# Energy rise at half the vibration amplitude

Hi Tevita,

For an average electron at the edge of the filled disc, put in **4 meV** as the peak energy rise when the vibration amplitude is 0.01 Å. The figure is for 0.02 Å, and halving its value would give you too much. To see why, follow electron A through one vibration.

The sheet is doped graphene in a simple model with rough input values. Its two carbon sublattices vibrate against each other, which slides the cone of electron energies sideways. Each electron keeps its wave vector, and its energy is proportional to its distance from the cone's apex.

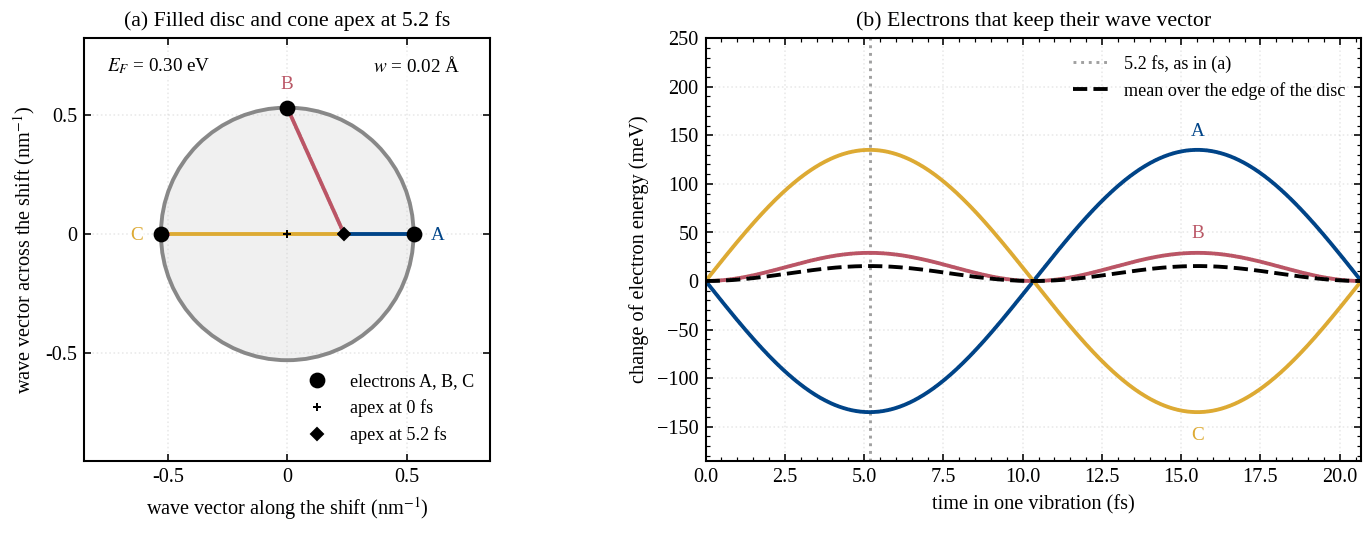

Electron A starts 300 meV above the apex. By 5.2 fs the apex (the diamond in panel a) has moved towards it by about 0.24 of the 0.53 nm⁻¹ radius. The blue line has therefore lost a fraction 0.24/0.53 ≈ 0.45 of its length, and A has lost 0.45 × 300 = 135 meV. You can check this at the blue trough in panel b. Half a vibration later the apex is equally far out on the other side, and A is as far above its starting energy as it was below.

A's swing is proportional to the amplitude, so for A alone halving would be right. But C, across the disc, always gains what A loses: the blue and yellow lines together are always one diameter long. This pair adds nothing to the average.

What survives comes from pairs off that axis, such as B and the electron at the bottom of the disc. The apex moves sideways to them, so both distances grow, whichever way it goes. For B, Pythagoras gives the rise:

$$\sqrt{300^2+135^2}-300\approx 29\ \text{meV}$$

With half the shift, it is

$$\sqrt{300^2+67.5^2}-300\approx 7.5\ \text{meV}$$

That is about a quarter. The average over the edge follows the same square law while the shift is small compared with the radius, so read the crest of the dashed curve and divide by four. That is your number.

The dashed curve also peaks twice per vibration, once for each direction of the displacement. An energy that rises as the square of the displacement either way is that of a spring, so these electrons stiffen the vibration.

One condition: the electrons must have no time to scatter within the 20.7 fs period. If they could resettle around the moving apex, the disc would travel with the cone and the average rise would be zero.

Best wishes,
Ngozi